Straight saturation line for a substituted intermetallic

RESULT

Let a liquid of Sn with small amounts of A and B be in equilibrium with the solid solution (A,B)ₘSnₙ. If A and B mix ideally on their common sublattice and the liquid is dilute, then at fixed temperature and pressure

x_A/x_A0 + x_B/x_B0 = 1.  (1)

Here x_A and x_B are the mole fractions of A and B in the saturated liquid. The constant x_A0 is the solubility of the end member AₘSnₙ in liquid Sn, and x_B0 is that of BₘSnₙ. Both end members have the crystal structure of the solid solution, whether or not they are stable in it.

The two terms of (1) are the site fractions in the solid:

y_A = x_A/x_A0,  y_B = x_B/x_B0.  (2)

The saturation line in the plane of x_A and x_B is therefore straight, and its intercepts are the two solubilities. The indexes m and n do not appear in it.

PREMISES AND CONVENTIONS

Temperature T and pressure are fixed. R is the gas constant, ln the natural logarithm, and r = n/m the number of Sn atoms per atom of A or B in the solid. An index i stands for A or B, and Σ denotes the sum over these two.

P1. Stoichiometric solid. Each site of the first sublattice holds A or B, and each site of the second holds Sn. The site fractions on the first sublattice obey y_A + y_B = 1.

P2. Ideal mixing. A and B are distributed at random over all sites of the first sublattice, and the rest of the Gibbs energy is linear in composition between the end members. G_A and G_B are the Gibbs energies of the end members per mole of formula units AₘSnₙ and BₘSnₙ, both in the structure of the solid solution.

P3. Ideal dilute liquid. With x_Sn = 1 − x_A − x_B the chemical potentials are

μ_i = μ_i^∞ + RT ln x_i,  μ_Sn = μ_Sn° + RT ln x_Sn,  (3)

where μ_A^∞, μ_B^∞ and μ_Sn° do not depend on composition. These forms are consistent with the Gibbs–Duhem equation: the sum of x dμ over the three components is RT(dx_A + dx_B + dx_Sn), which vanishes because the mole fractions add up to one.

P4. Dilute limit. Equation (1) is the limit in which x_A0 and x_B0 tend to zero at a fixed ratio. The first correction to this limit is derived below.

PROOF

Step 1. Gibbs energy of the solid. Take a crystal with N_A moles of A and N_B moles of B, and let N = N_A + N_B. It contains N/m moles of formula units and rN moles of Sn. The number of ways to place the A and B atoms on their sites, with Stirling's formula, gives the mixing entropy −R(N_A ln y_A + N_B ln y_B), where y_i = N_i/N. Hence

G_S = (N_A G_A + N_B G_B)/m + RT[N_A ln(N_A/N) + N_B ln(N_B/N)].  (4)

Step 2. Adding one component. Differentiate (4) with respect to N_A at constant N_B. The logarithms contribute the extra terms N_A(1/N_A − 1/N) − N_B/N = 1 − (N_A + N_B)/N = 0. What remains is

∂G_S/∂N_A = G_A/m + RT ln y_A,  (5)

and the same holds for B with the indexes exchanged. The factor before RT ln y_A is one because (5) counts per mole of A atoms. Per mole of formula units it would be m, and the other terms would be larger by the same factor.

Step 3. Equilibrium. By P1, dN_A moles of A can enter the solid together with r dN_A moles of Sn. The liquid then loses the Gibbs energy (μ_A + rμ_Sn)dN_A, and the solid gains (∂G_S/∂N_A)dN_A. In a solid that contains A this transfer can run both ways, so the total Gibbs energy is stationary when

μ_A + rμ_Sn = G_A/m + RT ln y_A.  (6)

The corresponding equation holds for B.

Step 4. Mass action. Insert (3) in (6), collect the constants and take the exponential:

x_i x_Snʳ = k_i y_i,  k_i = exp[(G_i/m − μ_i^∞ − rμ_Sn°)/(RT)].  (7)

Step 5. Meaning of the constants. For the pure end member y_i = 1, and the liquid contains Sn and component i alone. Its solubility x_i0 therefore satisfies

x_i0(1 − x_i0)ʳ = k_i.  (8)

For small k_i the dilute solution of (8) is the one that tends to zero with k_i. In this limit (1 − x_i0)ʳ tends to one, and k_i/x_i0 does so too.

Step 6. The line. In the dilute limit x_Snʳ also tends to one, so (7) becomes x_i = x_i0 y_i, which is (2). Summing (2) over A and B and using y_A + y_B = 1 gives (1).

Conversely, take any point of the line with positive x_A and x_B. The fractions defined by (2) are positive and add up to one, so they describe a solid that satisfies both equilibrium conditions. Each such point is thus a liquid in equilibrium with (A,B)ₘSnₙ. ∎

FIRST CORRECTION TO THE LINE

Keep the factors of x_Sn and let s = x_A + x_B. For a function g write ⟨g(x)⟩ = y_A g(x_A0) + y_B g(x_B0), the average of g over the site fractions. Summing (7) and using (8) gives

s(1 − s)ʳ = ⟨x(1 − x)ʳ⟩.  (9)

To second order in the solubilities this reads s − rs² = ⟨x⟩ − r⟨x²⟩. Replacing s² by ⟨x⟩², which is correct to this order, gives

s = ⟨x⟩ − rV,  V = ⟨x²⟩ − ⟨x⟩² = y_A y_B(x_A0 − x_B0)².  (10)

Let S = x_A/x_A0 + x_B/x_B0. Equations (7) and (8) give

S = ⟨(1 − x)ʳ⟩(1 − s)⁻ʳ.  (11)

To second order the first factor is 1 − r⟨x⟩ + ½r(r − 1)⟨x²⟩, and the second is 1 + rs + ½r(r + 1)s². In their product the first-order terms cancel because s = ⟨x⟩ to first order. The second-order terms are

−rV·r − r²⟨x⟩² + ½r(r − 1)⟨x²⟩ + ½r(r + 1)⟨x⟩² = −r²V + ½r(r − 1)V.

Therefore

S = 1 − ½r(r + 1)y_A y_B(x_A0 − x_B0)²,  (12)

up to terms of third order in the solubilities. The relative correction to (1) has no first-order term. For unequal solubilities its second-order term is negative between the intercepts, and it vanishes at both ends.

CONSEQUENCES IN THE DILUTE LIMIT

Slope. Solving (1) for x_A gives x_A = x_A0(1 − x_B/x_B0), so that dx_A/dx_B = −x_A0/x_B0.

Partition. Dividing the two equations (2) gives

y_B/y_A = (x_A0/x_B0)(x_B/x_A).  (13)

If B has the smaller end-member solubility, the ratio of B to A is larger in the solid than in the liquid.

Supersaturation. For a liquid on or off the line, let σ_i = x_i/x_i0 and S = σ_A + σ_B. Let D be the Gibbs energy change, per mole of A and B atoms together, when a vanishingly small amount of solid with site fractions y_i forms. From (3), (4) and (7), with x_Sn and k_i/x_i0 set to their limits,

D = RT Σ y_i ln(y_i/σ_i) = RT[Σ y_i ln(y_i/y_i*) − ln S],  y_i* = σ_i/S.  (14)

The inequality ln t ≤ t − 1 with t = y_i*/y_i gives Σ y_i ln(y_i/y_i*) ≥ Σ (y_i − y_i*) = 0, with equality at y_i = y_i*. The smallest value of D is thus

D_min = −RT ln S.  (15)

For S < 1, formation of the solid raises the Gibbs energy at every composition y_i. For S > 1 it can lower it. The line S = 1 separates the two cases.

Mass fractions. The line stays straight when mole fractions are converted to mass fractions w_i. Let M_A, M_B and M_Sn be the molar masses. A point of (1) is x_A = y_A x_A0, x_B = y_B x_B0, and its mean molar mass is M = x_A M_A + x_B M_B + x_Sn M_Sn. The liquid saturated with end member i has the mean molar mass M_i0 = x_i0 M_i + (1 − x_i0)M_Sn. Since w_i = x_i M_i/M and w_i0 = x_i0 M_i/M_i0,

w_A/w_A0 + w_B/w_B0 = (y_A M_A0 + y_B M_B0)/M = 1.  (16)

The last step holds because y_A M_A0 + y_B M_B0 = x_A M_A + x_B M_B + (1 − x_A − x_B)M_Sn = M.

METASTABLE END MEMBER

Suppose that B also forms a compound BₚSn_q of another structure, which dissolves no A. Let G′ be its Gibbs energy per mole of formula units. Its equilibrium condition is μ_B + (q/p)μ_Sn = G′/p. In the dilute limit the compound saturates the liquid at the constant value

x_Bs = exp[(G′/p − μ_B^∞ − (q/p)μ_Sn°)/(RT)].  (17)

Compare this with k_B in (7), whose limit is x_B0:

x_B0 = x_Bs exp[Δ/(RT)],  Δ = (G_B/m − rμ_Sn°) − (G′/p − (q/p)μ_Sn°).  (18)

Δ is the Gibbs energy, per mole of B, by which the end member BₘSnₙ lies above BₚSn_q when liquid Sn balances the composition. If the end member is metastable in this sense, Δ > 0 and x_B0 > x_Bs.

The solubility that belongs in (1) is then x_B0, because G_B in (4) refers to the structure of the solid solution. Between the two solids considered, the stable part of line (1) ends where it meets x_B = x_Bs. At this corner both solids coexist with the liquid, and

x_A = x_A0(1 − x_Bs/x_B0),  y_B = x_Bs/x_B0 = exp[−Δ/(RT)].  (19)

Beyond the corner x_B exceeds x_Bs, so the liquid is supersaturated with respect to BₚSn_q, and the line continues as a metastable equilibrium. The intercept x_B0 follows from one point of the stable part: equation (1) gives x_B0 = x_B/(1 − x_A/x_A0) when x_A0 is known, and equation (2) gives x_B0 = x_B/y_B when the solid is analysed.

NUMERICAL ILLUSTRATION: Cu AND Ni OVER (Cu,Ni)₆Sn₅

Let A = Cu and B = Ni, with m = 6, n = 5 and r = 5/6. The system is a model solder that obeys P1 to P3 at T = 523 K. Its end-member solubilities are assumed mole fractions: x_Cu0 = 0.02 for Cu₆Sn₅ and x_Ni0 = 0.002 for Ni₆Sn₅ of the same structure. A competing Ni–Sn compound without Cu is assumed to saturate the liquid at x_Nis = 0.001. All results below are those of this model.

Saturation. The liquid contains Ni at the mole fraction x_Ni = 0.0005. Equations (2) and (1) give

y_Ni = x_Ni/x_Ni0 = 0.250,
x_Cu = x_Cu0(1 − y_Ni) = 0.0150.

Without Ni the liquid would hold Cu up to x_Cu0 = 0.02. The slope of the line is −x_Cu0/x_Ni0 = −10. The ratio of Ni to Cu is 0.0333 in the liquid and 0.333 in the solid.

With the atomic masses 63.55 amu for Cu, 58.69 amu for Ni and 118.71 amu for Sn, the saturated liquid contains 0.809 mass percent Cu and 0.0249 mass percent Ni.

Correction. At the same x_Ni, the numerical solution of (7) and (8) with all factors of x_Sn gives x_Cu = 0.014999 and 1 − S = 4.8 × 10⁻⁵. Equation (12) gives 1 − S = 4.6 × 10⁻⁵. The two values of 1 − S agree within ten percent.

Supersaturation. If the liquid holds Cu at the mole fraction 0.018 and the same amount of Ni, then S = 1.15. By (15) the largest Gibbs energy release on forming the solid is RT ln S = 608 J per mole of Cu and Ni atoms, and it belongs to crystals with y_Ni = 0.217.

End of the stable part. Equation (19) puts the corner at x_Ni = 0.001 and x_Cu = 0.0100, where y_Ni = 0.500. Equation (18) gives Δ = RT ln(x_Ni0/x_Nis) = 3010 J per mole of Ni. The liquid with x_Ni = 0.0005 and x_Cu = 0.0150 lies on the stable part of the line, since its Ni content is below x_Nis.

Equation (19) ends the stable part of line (1) at the corner with x_Ni = x_Nis, and the plot shows this in the plane of x_Ni and x_Cu for T = 523 K, x_Cu0 = 0.02, x_Ni0 = 0.002 and x_Nis = 0.001. To the left of the vertical line the saturation line is stable with respect to the competing compound, and to the right it continues straight on as a metastable equilibrium. The liquid with x_Cu = 0.018 lies above the saturation line, directly over the saturated liquid of the same Ni content.

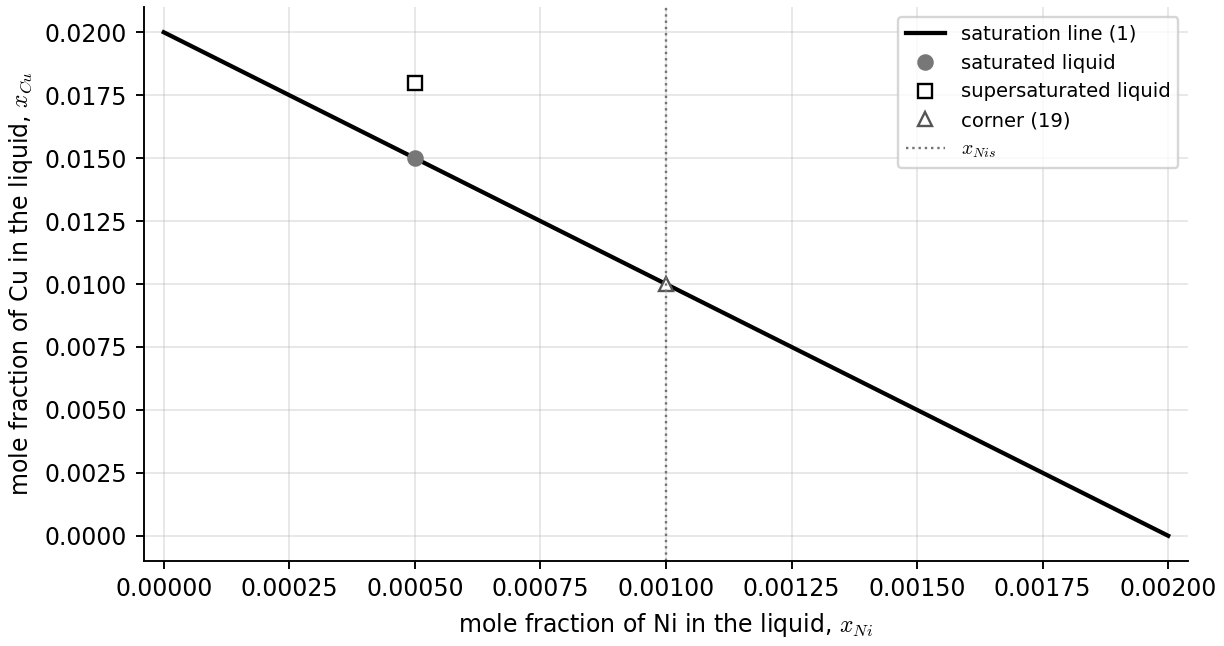

